Whether the model gate oxide (2.3 nm thick) survives ten years at 1.7 V depends on a choice that the stress test at 2.86 V cannot make. The power law (A) and the exponential law in 1/*V* (B) pass, while the exponential law in *V* (C) fails (Fig. 1a). At 1.7 V, B and C differ by a factor of about 4000, although all three share the same life and local slope at the test voltage.

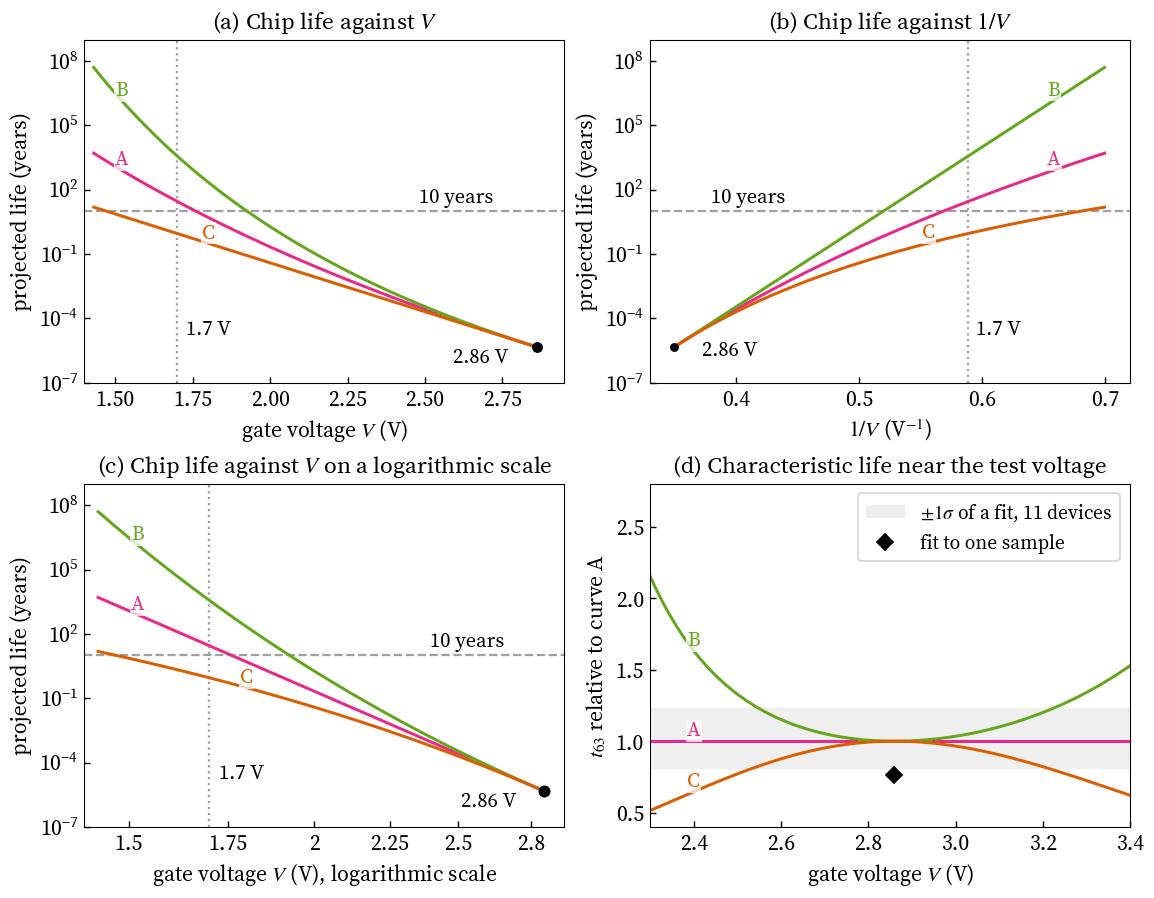

**Figure 1.** Calculated oxide breakdown under three voltage laws, matched at 2.86 V to $d\ln t_{63}/d\ln V=-30$, where $t_{63}$ is the time by which 63% of devices have failed. (a–c) Time to 0.01% chip failures at 85 °C for 7 mm² of oxide; each voltage axis straightens one law. (d) $t_{63}$ relative to A under test conditions (175 °C, 5000 µm²). Grey band: ±1σ for a fit to 11 devices; diamond: fit to one simulated sample.

Because the curves are tangent, their separation starts at second order: $\ln(t_B/t_C)\approx 30\,[\ln(V/2.86\ \mathrm{V})]^2$ near the test voltage. Between roughly 2.55 and 3.2 V, B and C therefore both stay inside the grey band (Fig. 1d). The diamond lies just below the band, but a low value at 2.86 V shifts all three projections equally and favours none.

Leaving the band costs very different times on the two sides. With $t_{63}=20$ h at 2.86 V, law A gives $20\ \mathrm{h}\times(2.86/2.3)^{30}\approx1.6$ years at 2.3 V, but only about 7 minutes at 3.4 V. There B and C still differ by a factor of about 2.5, against 4.2 at 2.3 V. Higher stress is thus the quicker discriminator, provided that the same breakdown mechanism holds. Since level and slope must also be fitted, at least three voltages are needed to expose the curvature. The calculation assumes each law and cannot say which one a real oxide follows.

The calculation behind this took 0.01 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared, so the time is rough.
